# Appendix A. The physisorption coefficient $C_3$: molecule and metal inferred from screened and pairwise energies

## A.1 Data and problem

A molecule of a process gas is held at a height $z$ above the outermost plane of nuclei of a contact metal. Both are model systems. The values below are made for this exercise and rounded as data are, and they describe no real substance.

The table lists the binding energy $-E$ as two calculations would yield it. The first uses the screened response of the metal, as in the theory of Lifshitz, Zaremba and Kohn (LZK). The second uses the large-separation limit of the nonlocal correlation kernel of Vydrov and Van Voorhis (VV10).

| $z$ (Å) | $-E$, LZK (meV) | $-E$, VV10 (meV) |
|---|---|---|
| 6 | 30.08 | 30.55 |
| 8 | 9.941 | 10.99 |
| 11 | 3.201 | 3.702 |
| 15 | 1.115 | 1.338 |
| 20 | 0.4315 | 0.5343 |

Each energy has an independent relative standard error $\sigma$ of 0.3 %, and the heights have none. The static polarizability of the molecule is $\alpha_0$ = 4.52 Å³, with an independent relative standard error $s_\alpha$ of 1 %.

To be found, each with its error, are the coefficient and reference plane of both series, the excitation energy of the molecule, the plasma energy of the metal, and the coefficient that the kernel of Andersson, Langreth and Lundqvist (ALL) would give for the same pair.

## A.2 Premises

Formulas are in Hartree atomic units with Gaussian electrostatics, so a polarizability is a volume. Frequencies are quoted as energies in eV, and response functions are taken at imaginary frequency $iu$. The results hold under four premises.

1. The temperature is zero, the Coulomb interaction is instantaneous, and the energy is taken to second order in the coupling between molecule and metal. Their densities are fixed and do not overlap.
2. The molecule is an isotropic point dipole with one excitation frequency $\omega$. It is assigned the same polarizability in all three treatments, so their differences come from the metal.
3. In the LZK treatment the metal is a local, undamped Drude medium of plasma frequency $\omega_p$, whose induced charge lies in the plane $z=z_0$.
4. In the kernel treatments the metal has the uniform electron density $n=\omega_p^2/4\pi$ below a plane $z=z_{\rm V}$. Gradient terms are set to zero up to that plane, and the kernel takes its large-separation form for every molecule–metal pair of points.

The planes $z_0$ and $z_{\rm V}$ are independent unknowns, since one locates the induced charge and the other the edge of the ground-state density. The response functions are

$$
\alpha(iu)=\frac{\alpha_0\,\omega^2}{\omega^2+u^2},\qquad \varepsilon(iu)=1+\frac{\omega_p^2}{u^2}. \tag{A1}
$$

Let $\mathsf G(iu)$ be the tensor that gives the field returned to the molecule by its surroundings, per unit dipole moment. Second-order perturbation theory gives the dispersion energy

$$
E=-\frac{1}{2\pi}\int_0^\infty \alpha(iu)\,\operatorname{Tr}\mathsf G(iu)\,du . \tag{A2}
$$

## A.3 The screened half-space

A charge $Q$ outside the medium has the image $-gQ$, with $g=(\varepsilon-1)/(\varepsilon+1)$. A dipole $(p_x,p_y,p_z)$ at the distance $d=z-z_0$ therefore has the image $g\,(-p_x,-p_y,p_z)$, a distance $2d$ away. The field of a dipole at separation $R$ along the unit vector $\hat{\mathbf e}$ follows from the tensor $\mathsf T=(3\hat{\mathbf e}\hat{\mathbf e}-\mathsf 1)/R^3$. With $\hat{\mathbf e}$ along the surface normal and $R=2d$,

$$
\mathsf G=\frac{g}{8d^3}\operatorname{diag}(1,1,2),\qquad \operatorname{Tr}\mathsf G=\frac{g}{2d^3}.
$$

Insertion in (A2) gives the LZK law

$$
E=-\frac{C_3}{(z-z_0)^3},\qquad C_3=\frac{1}{4\pi}\int_0^\infty\alpha(iu)\,\frac{\varepsilon-1}{\varepsilon+1}\,du . \tag{A3}
$$

## A.4 The kernel limits

The nonlocal correlation energy is $\tfrac12\iint n(\mathbf r)\,\Phi\,n(\mathbf r')\,d^3r\,d^3r'$. Each molecule–metal pair of points occurs twice in it, which cancels the factor $\tfrac12$. At large separation $R$ both kernels have the form

$$
\Phi=-\frac{3}{2\nu\nu'(\nu+\nu')R^6},
$$

where $\nu$ and $\nu'$ are local frequencies at the two points. In a uniform region $\nu^2=\lambda\omega_p^2$, with $\lambda=1$ for ALL and $\lambda=\tfrac13$ for VV10. The integral

$$
\int_0^\infty\frac{du}{(\nu^2+u^2)(\nu'^2+u^2)}=\frac{\pi}{2\nu\nu'(\nu+\nu')} \tag{A4}
$$

turns the pair energy into

$$
n\,\Phi\,n'=-\frac{3}{\pi R^6}\int_0^\infty\chi\,\chi'\,du,\qquad \chi=\frac{n}{\nu^2+u^2}.
$$

Because $\operatorname{Tr}\mathsf T^2=6/R^6$, this is (A2) for two volume elements with polarizability densities $\chi$ and $\chi'$. The kernel thus adds up independent elements, each of which responds to the bare field of the other.

By premise 2 the integral of $\chi$ over the molecule is $\alpha(iu)$. The integral over the metal, with $d=z-z_{\rm V}$, is

$$
\int_d^\infty d\zeta\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+\zeta^2)^3}=\frac{\pi}{6d^3}.
$$

The energy again falls as the inverse cube of $d$, with the coefficient $\tfrac12\int_0^\infty\alpha\chi\,du$. In the metal, (A1) gives $4\pi\chi=(\varepsilon-1)/[1+\lambda(\varepsilon-1)]$. The coefficients for ALL and VV10 are therefore

$$
C_3^{\rm A}=\frac{1}{8\pi}\int_0^\infty\alpha\,\frac{\varepsilon-1}{\varepsilon}\,du,\qquad
C_3^{\rm V}=\frac{3}{8\pi}\int_0^\infty\alpha\,\frac{\varepsilon-1}{\varepsilon+2}\,du . \tag{A5}
$$

Equations (A3) and (A5) belong to one family,

$$
C(\lambda)=\frac{1}{4\pi}\int_0^\infty\alpha\,g_\lambda\,du,\qquad
g_\lambda=\frac{\varepsilon-1}{2[1+\lambda(\varepsilon-1)]}, \tag{A6}
$$

in which LZK is the member $\lambda=\tfrac12$. The three functions $g_\lambda$ agree to first order in $\varepsilon-1$. As $u\to0$ they tend to $\tfrac12$ for ALL, $1$ for LZK and $\tfrac32$ for VV10. Since $g_\lambda$ decreases with $\lambda$ at every $u$, the order $C_3^{\rm A}<C_3<C_3^{\rm V}$ holds for any positive $\alpha(iu)$.

## A.5 Closed forms and their inversion

Define the surface plasma frequency $\omega_s=\omega_p/\sqrt2$ and the number $k=\sqrt{2\lambda}$. Then $g_\lambda=\omega_s^2/(u^2+k^2\omega_s^2)$, and (A4) gives

$$
C(\lambda)=\frac{\alpha_0\,\omega\,\omega_s}{8k(\omega+k\omega_s)},\qquad
C_3=\frac{\alpha_0\,\omega\,\omega_s}{8(\omega+\omega_s)}. \tag{A7}
$$

Multiplying $\alpha_0$ by any factor and dividing both frequencies by it leaves (A7) unchanged for every $k$. Energies alone therefore cannot fix the frequency scale, and the datum $\alpha_0$ is needed.

The ratio of two coefficients is free of $\alpha_0$ and linear in one variable:

$$
\frac{C_3}{C(\lambda)}=k\,[1+(k-1)t],\qquad t=\frac{\omega_s}{\omega+\omega_s}. \tag{A8}
$$

As $t$ runs from 0 to 1, $C_3^{\rm A}/C_3$ falls from $1/\sqrt2$ to $\tfrac12$, while $C_3^{\rm V}/C_3$ rises from $\sqrt{3/2}$ to $\tfrac32$. Neither kernel reproduces $C_3$ for any choice of the two frequencies.

Write $v=\sqrt{2/3}$ for the VV10 value of $k$, and $r=C_3/C_3^{\rm V}$. Solving (A8) for $t$ and using $C_3=\alpha_0\omega t/8=\alpha_0\omega_s(1-t)/8$ yields

$$
t=\frac{v-r}{v(1-v)},\qquad
\omega=\frac{8C_3}{\alpha_0t},\qquad
\omega_p=\frac{8\sqrt2\,C_3}{\alpha_0(1-t)}. \tag{A9}
$$

A solution with positive frequencies exists, and is unique, when $v^2<r<v$, that is, for $r$ between 0.6667 and 0.8165. A ratio outside this interval contradicts the premises.

## A.6 From energies to coefficients

For either series, let $C$ be the coefficient and $z_*$ the plane. The variable $w=(-E)^{-1/3}$ is linear in the height:

$$
w=a\,(z-z_*),\qquad a=C^{-1/3}.
$$

All errors are carried to first order. The datum $w_i$ has the standard error $\sigma w_i/3$, so least squares uses the weights $p_i=1/w_i^2$. With

$$
P=\sum_ip_i,\qquad \bar z=\frac1P\sum_ip_iz_i,\qquad \bar w=\frac1P\sum_ip_iw_i,\qquad S=\sum_ip_i(z_i-\bar z)^2,
$$

the minimum of $X^2=(9/\sigma^2)\sum_ip_i[w_i-a(z_i-z_*)]^2$ lies at

$$
a=\frac1S\sum_ip_i(z_i-\bar z)\,w_i,\qquad z_*=\bar z-\frac{\bar w}{a}. \tag{A10}
$$

At fixed weights, $a$ and $\bar w$ are linear in the data. Their variances are $\sigma^2/9S$ and $\sigma^2/9P$, and their covariance vanishes because $\sum_ip_i(z_i-\bar z)=0$. From $\delta\ln C=-3\,\delta a/a$ and $\delta z_*=[(\bar z-z_*)\,\delta a-\delta\bar w]/a$, the relative error $s$ of the coefficient and the absolute error of the plane are

$$
s=\frac{\sigma}{a\sqrt S},\qquad
\sigma_{z_*}=\frac{\sigma}{3a}\sqrt{\frac1P+\frac{(\bar z-z_*)^2}{S}}. \tag{A11}
$$

The data give the following values, with three degrees of freedom in each fit.

| Series | $C$ (eV Å³) | $s$ (%) | $z_*$ (Å) | $X^2$ |
|---|---|---|---|---|
| LZK | 2.738 ± 0.008 | 0.30 | 1.501 ± 0.007 | 2.6 |
| VV10 | 3.601 ± 0.011 | 0.31 | 1.098 ± 0.008 | 2.5 |

Call the two relative errors $s_3$ and $s_{\rm V}$. The series are independent, so $r$ has the relative error $s_r=(s_3^2+s_{\rm V}^2)^{1/2}$. The result is $r$ = 0.7601 ± 0.0033, inside the allowed interval.

The ratio of the two energies at the lowest height is 0.985, outside that interval, and cannot stand in for $r$. It contains the additional factor $[(z-z_{\rm V})/(z-z_0)]^3$, and the fitted planes differ by 0.40 Å. At this height the shorter distance to the LZK plane offsets most of the excess of the VV10 coefficient.

## A.7 From coefficients to frequencies

Equation (A9) makes $t$ proportional to $v-r$ and $1-t$ proportional to $r-v^2$. Hence

$$
\delta\ln t=-A\,\delta\ln r,\qquad \delta\ln(1-t)=B\,\delta\ln r,\qquad
A=\frac{r}{v-r},\qquad B=\frac{r}{r-v^2}.
$$

With $\delta\ln r=\delta\ln C_3-\delta\ln C_3^{\rm V}$, the frequencies change by

$$
\begin{aligned}
\delta\ln\omega&=(1+A)\,\delta\ln C_3-A\,\delta\ln C_3^{\rm V}-\delta\ln\alpha_0,\\
\delta\ln\omega_p&=(1-B)\,\delta\ln C_3+B\,\delta\ln C_3^{\rm V}-\delta\ln\alpha_0 .
\end{aligned} \tag{A12}
$$

The three sources of error are independent, so the relative variances and the covariance are

$$
\begin{aligned}
s_\omega^2&=(1+A)^2s_3^2+A^2s_{\rm V}^2+s_\alpha^2,\\
s_p^2&=(1-B)^2s_3^2+B^2s_{\rm V}^2+s_\alpha^2,\\
\operatorname{cov}(\ln\omega,\ln\omega_p)&=(1+A)(1-B)\,s_3^2-AB\,s_{\rm V}^2+s_\alpha^2 .
\end{aligned} \tag{A13}
$$

Across the allowed interval $A$ increases with $r$ and $B$ decreases. For any pair of frequencies, $A$ therefore exceeds $v/(1-v)$ = 4.45 and $B$ exceeds $1/(1-v)$ = 5.45. The amplification of errors follows from the narrowness of the interval into which (A8) maps all frequency ratios. The present data give $A$ = 13.5 and $B$ = 8.13, and the parameters of the model are as follows.

| Quantity | Inferred value | Relative error (%) |
|---|---|---|
| $t$ | 0.376 ± 0.022 | 5.9 |
| Excitation energy $\hbar\omega$ | (12.9 ± 0.8) eV | 6.2 |
| Plasma energy $\hbar\omega_p$ | (11.0 ± 0.4) eV | 3.5 |
| Electron density $n$ | (88 ± 6) nm⁻³ | 7.0 |

The relative error of $n$ is $2s_p$, since $n\propto\omega_p^2$. In both $s_\omega^2$ and $s_p^2$ the energies contribute more than the polarizability, although $\sigma$ is smaller than $s_\alpha$.

The correlation coefficient of the two frequencies is -0.89. Its negative sign reflects the constraint

$$
\frac1\omega+\frac1{\omega_s}=\frac{\alpha_0}{8C_3},
$$

which does not contain $r$. The reduced frequency $\omega\omega_s/(\omega+\omega_s)$ is thus 4.85 eV with the relative error $(s_3^2+s_\alpha^2)^{1/2}$ = 1.0 %, smaller than that of either frequency.

## A.8 Consequences for the kernels

Setting $k=\sqrt2$ in (A8) predicts the ALL coefficient without use of $\alpha_0$:

$$
C_3^{\rm A}=\frac{C_3}{\sqrt2\,[1+(\sqrt2-1)t]}.
$$

Its variation follows from $\delta t=-tA\,\delta\ln r$:

$$
\delta\ln C_3^{\rm A}=(1+D)\,\delta\ln C_3-D\,\delta\ln C_3^{\rm V},\qquad
D=\frac{(\sqrt2-1)\,tA}{1+(\sqrt2-1)t}.
$$

Here $D$ = 1.82, and the relative error $[(1+D)^2s_3^2+D^2s_{\rm V}^2]^{1/2}$ is 1.0 %. The prediction is $C_3^{\rm A}$ = (1.675 ± 0.017) eV Å³. For this model pair, ALL gives 0.612 times the LZK coefficient and VV10 gives 1.316 times it.

The plot below shows both kernel coefficients in units of the LZK coefficient, which by (A8) depend on $t$ alone: VV10 stays above 1 and ALL below 1 over the whole range. The fitted ratio $1/r$ = 1.316 meets the VV10 curve at $t$ = 0.376, where the ALL curve gives the predicted ratio 0.612. Both curves vary slowly, so a small error in $r$ becomes a large one in $t$ but only a small one in $C_3^{\rm A}$.

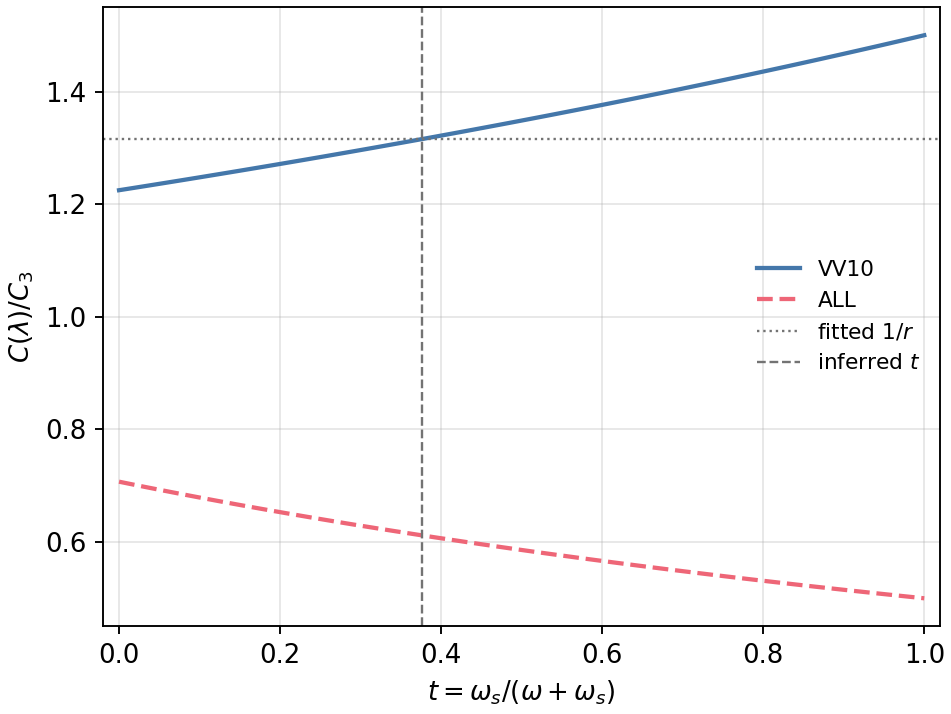

Finally, suppose that the VV10 coefficient were read with the LZK formula, with $\alpha_0$ and $\omega$ held at the values above. The relation $C_3=\alpha_0\omega t/8$ would return $t/r$ in place of $t$. Since $\omega_s=\omega t/(1-t)$, the apparent plasma frequency $\omega_p'$ obeys, for $t<r$,

$$
\frac{\omega_p'}{\omega_p}=\frac{1-t}{r-t},\qquad
\delta\ln\frac{\omega_p'}{\omega_p}=\left[B-\frac{r+tA}{r-t}\right]\delta\ln r .
$$

The data satisfy $t<r$ and give $\omega_p'/\omega_p$ = 1.62 ± 0.05. An excess of 32 % in the coefficient thus becomes an excess of 62 % in the plasma frequency, more than ten times the relative error $s_p$ that the data leave in it.